# Pixel limit for off-axis holography through silicon: limits and scaling

## Conventions and the bound

I take scalar, mutually coherent object and reference waves of equal polarisation. Spatial frequencies $\mathbf f$ are in cycles per length at the sensor. The vacuum wavelength is $\lambda$, the lateral magnification is $M>0$, and $\mathrm{NA}$ is the object-side numerical aperture. The sensor has square pixels of pitch $p$ and stands in air, whose index I set to 1.

The objective passes transverse frequencies up to $\mathrm{NA}/\lambda$ in object coordinates. Magnification stretches lengths by $M$, so the object field at the sensor occupies a disc of radius

$$B=\frac{\mathrm{NA}}{\lambda M}.$$

I centre this disc at zero frequency and let the object use any part of it. With a plane reference $R$ of carrier frequency $\mathbf f_c$, the sensor records

$$|O+R|^2=|O|^2+|R|^2+OR^*+O^*R .$$

The spectrum of $|O|^2$ contains differences of two frequencies from the disc. Each difference has length at most $2B$. Conversely, any vector $\mathbf v$ with $|\mathbf v|\le 2B$ is the difference of $\mathbf v/2$ and $-\mathbf v/2$, both in the disc. The autocorrelation region is therefore a disc of radius $2B$. The two interference terms fill discs of radius $B$ centred at $\pm\mathbf f_c$. Letting discs touch but not overlap, I need

$$|\mathbf f_c|\ge 2B+B=3B .$$

The two interference discs are then at least $6B$ apart between centres, so they are separate as well.

My first sampling premise is that the whole hologram is recorded without aliasing: every disc lies in the square $|f_x|,|f_y|\le 1/(2p)$. For a diagonal carrier of length $3B$, each component is $3B/\sqrt2$, and

$$\frac{3B}{\sqrt2}+B\le\frac1{2p}
\quad\Longrightarrow\quad
p\le p_0=\frac{1}{B(2+3\sqrt2)} .$$

The central disc needs $2B\le1/(2p)$, which this condition already implies.

## What dimensional analysis gives

The variables are $p$, $\lambda$, $\mathrm{NA}$, $M$, the carrier length and its azimuth $\varphi$. Dimensions alone allow $p/\lambda$ to depend on $\mathrm{NA}$, $M$, $\lambda|\mathbf f_c|$ and $\varphi$. The spectral geometry says more: the optics enters through $B$ alone. With $q=|\mathbf f_c|/B$,

$$p_{\max}B=\Phi(q,\varphi)=\frac{1}{2+2q\max(|\cos\varphi|,|\sin\varphi|)},\qquad q\ge3 .$$

This function falls with $q$ and with the larger direction cosine. Its maximum is at $q=3$, $\varphi=\pi/4$, which confirms the diagonal choice under the no-aliasing premise.

At fixed $q$ and $\varphi$ the scaling is $p_{\max}\propto\lambda M/\mathrm{NA}$. Doubling $M$ or $\lambda$ doubles the permitted pitch; doubling $\mathrm{NA}$ halves it. Referred to the object, the optimum pitch is

$$\frac{p_0}{M}=\frac{\lambda}{\mathrm{NA}(2+3\sqrt2)},$$

from which $M$ has dropped out.

## Numbers for the silicon interior

I look through a flat silicon surface parallel to the object plane. Refraction there conserves the transverse frequency $n\sin\theta/\lambda$, so the index of silicon cancels from $B$. A phase aberration across the pupil leaves the radius of the disc unchanged.

For $\lambda=$ 1300 nm, $\mathrm{NA}=$ 0.6 and $M=$ 40, I get:

| Quantity | Value |
|---|---:|
| Band radius $B$ | 11.5 cycles/mm |
| Minimum carrier $3B$ | 34.6 cycles/mm |
| Largest pitch, diagonal carrier | 13.9 µm |
| Largest pitch, carrier along a pixel axis | 10.8 µm |
| Diagonal pitch referred to the object | 0.347 µm |

Silicon also puts a short-wavelength end on my study. The compiled fundamental gap is 1.12 eV at 300 K (Wing 2021), and the compiled TO frequency is 517 cm⁻¹ at the same temperature (Ioffe Institute). A photon here carries 0.954 eV. Together with one absorbed TO phonon it brings 1.02 eV, less than the gap, so energy conservation closes this path to a free electron–hole pair. The path stays closed for

$$\lambda>\frac{hc}{E_g-hc\tilde\nu_{\rm TO}},$$

where $\tilde\nu_{\rm TO}$ is the wavenumber. The right side is 1174 nm. At that wavelength, with $\mathrm{NA}$ and $M$ held fixed, $p_0$ would be 12.5 µm.

## Carrier azimuth: a flat minimum and a cusp

At $q=3$ I need consider only $0\le\varphi\le\pi/4$; the symmetry of the square supplies the rest. Near a pixel axis,

$$\Phi(3,\varphi)=\frac{1}{2+6\cos\varphi}
=\frac18\left(1+\frac38\varphi^2+\dots\right).$$

Near the diagonal I put $\varphi=\pi/4-\delta$ with $\delta\ge0$. Then $6\cos\varphi=3\sqrt2(\cos\delta+\sin\delta)$, and

$$\Phi=\frac{1}{2+3\sqrt2}
\left(1-\frac{3\sqrt2}{2+3\sqrt2}\,\delta+\dots\right).$$

A small misalignment raises the permitted pitch at second order at the axis but lowers it at first order at the diagonal. The reason is the maximum in $\Phi$: on the diagonal both components limit the pitch together, and any rotation raises one of them.

The two truncated forms cross at $\varphi=$ 36.5 degrees. There both give $pB=$ 0.144, against 0.147 from the full expression. I use this crossing to switch from one expansion to the other. Going from axis to diagonal raises the permitted pitch by the factor $8/(2+3\sqrt2)=$ 1.28.

The switch between the two expansions is shown here by plotting both truncated forms and the full $\Phi(3,\varphi)$ against azimuth, from the pixel axis to the diagonal, with the carrier length fixed at $q=3$. The full curve leaves the axis flat and reaches the diagonal with a finite slope. At the crossing, 36.5 degrees, both truncated forms lie slightly below it.

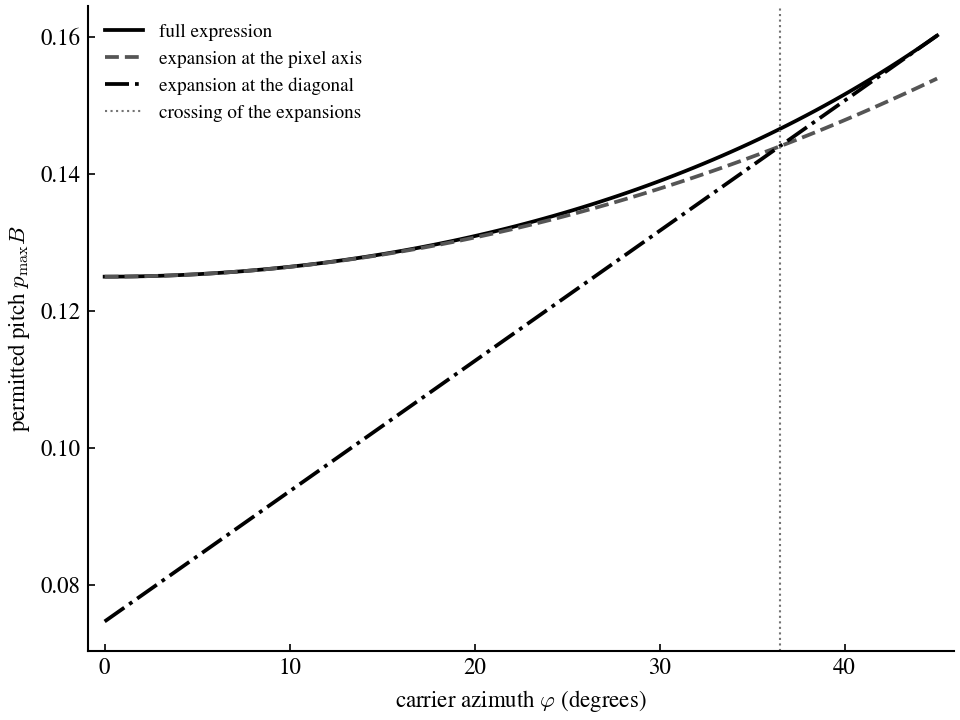

## Carrier length: just enough and far too much

For a diagonal carrier, $\Phi=1/(2+\sqrt2q)$. Just above the separation threshold,

$$\Phi=\frac1{2+3\sqrt2}\left[1-\frac{\sqrt2\,(q-3)}{2+3\sqrt2}+\dots\right].$$

For a very long carrier,

$$\Phi=\frac1{\sqrt2\,q}\left(1-\frac{\sqrt2}{q}+\dots\right).$$

In the second regime the pitch follows the fringe period, and the object bandwidth supplies the correction. The bandwidth and carrier terms in the denominator are equal at $q=\sqrt2$. That crossover lies below $q=3$, so the carrier term is the larger one throughout the separated range.

## Magnification and the reference tilt

A plane reference at angle $\theta$ to the sensor normal has carrier $\sin\theta/\lambda$. At the minimum carrier,

$$\sin\theta=3\lambda B=\frac{3\,\mathrm{NA}}M .$$

The wavelength cancels. For large $M/\mathrm{NA}$,

$$\theta=\frac{3\,\mathrm{NA}}M
\left[1+\frac32\left(\frac{\mathrm{NA}}M\right)^2+\dots\right].$$

At the other end, a propagating reference requires $M\ge3\,\mathrm{NA}$. Writing $M=3\,\mathrm{NA}(1+\epsilon)$ gives $\theta=\pi/2-\sqrt{2\epsilon}+\dots$ for small positive $\epsilon$: the tilt approaches grazing incidence with a square-root law. At the endpoint the pitch limit is $3\lambda/(2+3\sqrt2)$, or 0.625 µm at my wavelength.

For the setting, $\theta=$ 2.58 degrees. The relative correction to the small-angle form is 3.38 × 10⁻⁴.

## Pixel pitch: where the no-aliasing premise matters

Now I fix the pitch and ask which diagonal carriers are allowed:

$$3\le q\le\frac{1}{\sqrt2\,pB}-\sqrt2 .$$

For $pB\to0$ the upper end grows as $1/(\sqrt2\,pB)$, with $-\sqrt2$ as its correction. The interval closes at $p=p_0$.

For a model camera with an assumed pitch of 15 µm, the upper end is 2.67, below 3. This camera fails the first sampling premise.

I can replace that premise by a weaker one. Sampling repeats the spectrum with period $s=1/p$ along both axes. If I know the carrier, I can recover an interference disc that wraps across the edge of the square, provided no repeated disc overlaps it. Let the diagonal carrier have components $(u,u)$. Modulo $s$, and up to exchange of the two interference terms, I can take $0\le u\le s/2$. Two distances decide:

- From the nearest autocorrelation centre: $\sqrt2\,u\ge3B$.
- From the nearest repeat of the conjugate disc: $\sqrt2\min(2u,s-2u)\ge2B$.

The first gives $2u\ge3\sqrt2B$. The second gives $s\ge2u+\sqrt2B$. Together,

$$s\ge4\sqrt2\,B,\qquad p\le p_w=\frac1{4\sqrt2\,B}.$$

Equality is attained at $u=3B/\sqrt2$. Copies of one interference disc are $s>2B$ apart, so they do not overlap each other. For diagonal carriers with wrapping allowed, $p_w$ replaces $p_0$; here it is 15.3 µm. For carriers with $0\le u\le s/2$, the interval becomes

$$3\le q\le\frac1{\sqrt2\,pB}-1 .$$

The model camera now passes, with $q$ between 3 and 3.09. In this interval the reference tilt runs from 2.579 to 2.653 degrees.

The crossovers for this assumed pitch follow by setting it equal to each limit. In each row I hold the other two optical parameters at their values in the setting:

| Condition | No aliasing | Wrapping allowed |
|---|---:|---:|
| Magnification at least | 43.2 | 39.2 |
| Wavelength at least | 1405 nm | 1273 nm |
| Numerical aperture at most | 0.555 | 0.613 |

My operating point lies between the two columns in every row.

## Finite pixel area: contrast changes, the limit stays

Let each pixel average over a centred square of side $\eta p$, with $0<\eta\le1$. The spectrum is multiplied before sampling by

$$H=\frac{\sin(\pi\eta pf_x)}{\pi\eta pf_x}\,
\frac{\sin(\pi\eta pf_y)}{\pi\eta pf_y}.$$

Without aliasing, $|pf_x|$ and $|pf_y|$ are at most $1/2$. Each factor is then at least $2/\pi$, so $H$ has no zero in the recorded band and $p_0$ is unchanged.

At the centre of the interference disc, for $p=p_0$, both components satisfy $pf=a$ with $a=3/(6+2\sqrt2)$. For small $\eta$,

$$H=1-\frac{(\pi a\eta)^2}{3}+\dots .$$

At $\eta=1$ the full expression gives $H=$ 0.673. The leading correction would reach one at $\eta=\sqrt3/(\pi a)=$ 1.62, outside the allowed range.

## Finite record: the cost of guard bins

A square record of $N\times N$ pixels has spectral bins of width $1/(Np)$. Suppose I reserve $m$ bins between the autocorrelation and interference discs, and another $m$ between the interference disc and the edge of the square. With $g=m/(Np)$,

$$B+g+\frac{3B+g}{\sqrt2}\le\frac1{2p}
\quad\Longrightarrow\quad
p\le p_0\left[1-\frac{(2+\sqrt2)m}{N}\right].$$

For large $N$ the loss falls as $1/N$. At $N_0=(2+\sqrt2)m$ the permitted pitch reaches zero. Just above $N_0$ it grows as $p_0(N-N_0)/N_0$, and at the crossover $N=2N_0$ it is half of $p_0$.

For an assumed record of $N=$ 1024 and an assumed guard of $m=$ 4, the loss is 1.33 percent. The pitch limit becomes 13.7 µm, and the field at the object has a side of 351 µm.

Without guard bins, the object disc occupies the fraction $\pi B^2p_0^2=\pi/(2+3\sqrt2)^2=$ 0.0806 of the sampled spectral area. At the wrapped limit the fraction is $\pi/32=$ 0.0982. The gain comes from letting the interference disc cross the edge of the square, with the $3B$ carrier threshold unchanged.